Boron compensation of the misfit of SiGe on silicon

A relaxed SiGe layer has a larger lattice parameter than silicon when germanium expands the lattice. Boron on lattice sites contracts it. This guide derives the net misfit, the boron concentration at which it vanishes, and the germanium fraction that would give the same strain without boron. At each stop, write down your prediction before you read on.

PREMISES AND CONVENTIONS

P1. The relaxed layer is cubic, with the diamond structure and eight lattice sites per cubic cell. Every site is occupied by one atom of Si, Ge or B.

P2. All boron is substitutional. Germanium occupies a fraction x of all sites, boron a fraction y, and silicon the remaining 1 − x − y. Adding boron at fixed x therefore replaces silicon.

P3. The relaxed lattice parameter a_L is linear in the site fractions:

a_L = (1 − x − y) a_Si + x a_Ge + y a_B

Here a_B is the coefficient that describes boron in this linear law. It is not the lattice parameter of a boron crystal. The model has a_Ge > a_Si > a_B > 0.

P4. The boron concentration C_B counts atoms per volume of the relaxed layer.

The misfit to silicon is f = (a_L − a_Si)/a_Si. It is positive when the relaxed layer is larger than silicon.

STEP 1. MISFIT IN SITE FRACTIONS

Stop and predict: after you divide P3 by a_Si and subtract 1, which signs will x and y carry?

The division gives

a_L/a_Si = 1 − x − y + x a_Ge/a_Si + y a_B/a_Si

Subtract 1 and collect the terms in x and in y:

f = x (a_Ge/a_Si − 1) − y (1 − a_B/a_Si)

Both brackets are positive by P3. Name them

e_Ge = a_Ge/a_Si − 1
e_B = 1 − a_B/a_Si

so that

f = e_Ge x − e_B y     (1)

Germanium enters with a plus sign and boron with a minus sign.

STEP 2. FROM SITE FRACTION TO CONCENTRATION

Doping is specified as a concentration, so y must be replaced by C_B.

Stop and predict: does a given C_B correspond to the same y in a large and in a small lattice?

By P1 the relaxed layer has 8/a_L³ sites per volume. Silicon has N_Si = 8/a_Si³. Since a_L = a_Si (1 + f),

8/a_L³ = N_Si/(1 + f)³

The boron site fraction is the concentration divided by the site density:

y = (C_B/N_Si)(1 + f)³     (2)

The answer is no: at the same C_B, the larger lattice has fewer sites per volume, and boron fills a larger fraction of them.

Define the boron lattice coefficient β_B = −e_B/N_Si. It is negative because boron contracts the lattice, and its magnitude is |β_B| = e_B/N_Si, with the dimension of a volume. Inserting (2) into (1) gives

f = e_Ge x − |β_B| C_B (1 + f)³     (3)

STEP 3. THE LINEAR MISFIT LAW

Equation (3) contains f on both sides.

Stop and predict: which term survives if you keep terms of first order in the two coefficients e_Ge and e_B?

When both coefficients go to zero together, f goes to zero with them. Then (1 + f)³ − 1 = 3f + 3f² + f³ is itself of first order or higher. Its product with |β_B| C_B, which is proportional to e_B, is of second order or higher. To first order the factor (1 + f)³ is therefore replaced by 1:

f₁ = e_Ge x − |β_B| C_B     (4)

This is the linear misfit law. The subscript distinguishes it from the solution f of (3).

STEP 4. THE COMPENSATING CONCENTRATION

Stop and predict: will the site-density factor dropped in Step 3 shift the concentration at which the misfit vanishes?

Set f = 0 in (3). The factor (1 + f)³ then equals 1, and

0 = e_Ge x − |β_B| C_B

Solving for the concentration gives

C* = e_Ge x/|β_B|     (5)

The linear law (4) has the same zero, so the dropped factor causes no shift.

It remains to show that (3) has no second solution at C*. Write (3) as

g(f) = e_Ge x, with g(f) = f + |β_B| C_B (1 + f)³

The derivative is

g′(f) = 1 + 3 |β_B| C_B (1 + f)² > 0

Thus g increases steadily and takes the value e_Ge x once. At C_B = C* that happens at f = 0.

The same function gives the sign on either side. At f = 0 it equals |β_B| C_B. If C_B < C*, this is below e_Ge x, so the solution lies at f > 0. If C_B > C*, the solution lies at f < 0. Boron below C* leaves the relaxed layer larger than silicon, and boron above C* makes it smaller.

STEP 5. THE STRAIN-EQUIVALENT GERMANIUM FRACTION

Let the layer grow coherently on unstrained silicon, so that its in-plane lattice parameter is a_Si. Measured from its own relaxed state, its in-plane strain is

ε = (a_Si − a_L)/a_L = −f/(1 + f)     (6)

A positive misfit gives a negative, compressive strain. The derivative dε/df = −1/(1 + f)² is negative, so two layers have equal in-plane strain when, and only when, their misfits are equal.

Define x_eq as the germanium fraction of a boron-free layer with the same in-plane strain.

Stop and predict: what equation fixes x_eq?

The boron-free layer has misfit e_Ge x_eq. Equating it to the linear misfit (4) gives

e_Ge x_eq = e_Ge x − |β_B| C_B

Division by e_Ge yields

x_eq = x − |β_B| C_B/e_Ge     (7)

Boron lowers the strain-equivalent germanium fraction by

Δx = |β_B| C_B/e_Ge     (8)

The reduction does not contain x: within the linear law, a given boron concentration removes the same equivalent fraction from each layer. At C_B = C*, equation (8) gives Δx = x, and x_eq vanishes as it must. For C_B > C*, x_eq is negative. It then labels a tensile layer and is no longer a composition that can be grown.

STEP 6. A BOUND ON THE LINEARISATION

Subtract (3) from (4):

f₁ − f = |β_B| C_B [(1 + f)³ − 1]     (9)

Stop and predict: for C_B < C*, does the linear law give too much or too little misfit?

Step 4 showed that f > 0 in this range. The bracket in (9) is then positive for C_B > 0, so f < f₁: the linear law gives too much misfit. Replacing f by the larger f₁ in the bracket gives a bound that needs no solution of (3):

0 < f₁ − f < |β_B| C_B [(1 + f₁)³ − 1]     (10)

NUMERICAL ILLUSTRATION

Take a model source-drain layer Si0.6Ge0.4:B with x = 0.4 and C_B = 5 × 10²⁰ per cm³. The silicon index is nominal, because boron takes some of the silicon sites. The model uses three assumed parameters: e_Ge = 0.04, e_B = 0.25 and N_Si = 5 × 10²² per cm³. The results below belong to this model.

The boron coefficient has the magnitude

|β_B| = e_B/N_Si = 5.00 × 10⁻²⁴ cm³

The two contributions to the linear misfit are

germanium: e_Ge x = 0.0160
boron: −|β_B| C_B = −0.00250

Stop and predict: is this layer compensated, and what sign does its strain have?

The net misfit from (4) is f₁ = 0.0135. It is positive, so the layer is not fully compensated. With this misfit, (6) gives an in-plane strain of −0.0133, which is compressive.

From (8), boron lowers the equivalent germanium fraction by Δx = 0.0625. The layer has the linear-law misfit of boron-free SiGe with x_eq = 0.338.

Full compensation at this x would require, from (5),

C* = 3.20 × 10²¹ per cm³

which is 6.40 times the concentration in the layer. It corresponds to a boron site fraction of 0.0640, all of it substitutional by P2.

Parallel lines fall through zero misfit, each at a boron concentration that is higher for a larger germanium fraction. They show f₁ from (4) against C_B for three values of x, with e_Ge, e_B and N_Si held at the model values. The uppermost line belongs to x = 0.4 and crosses zero at the C* just found.

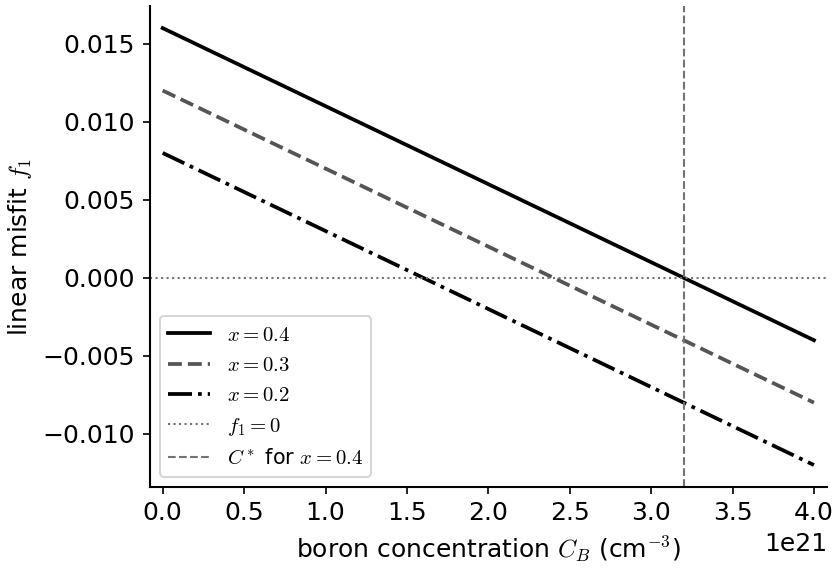

Solving (3) numerically gives f = 0.0134. The linear law exceeds this by 1.02 × 10⁻⁴, below the bound of 1.03 × 10⁻⁴ from (10).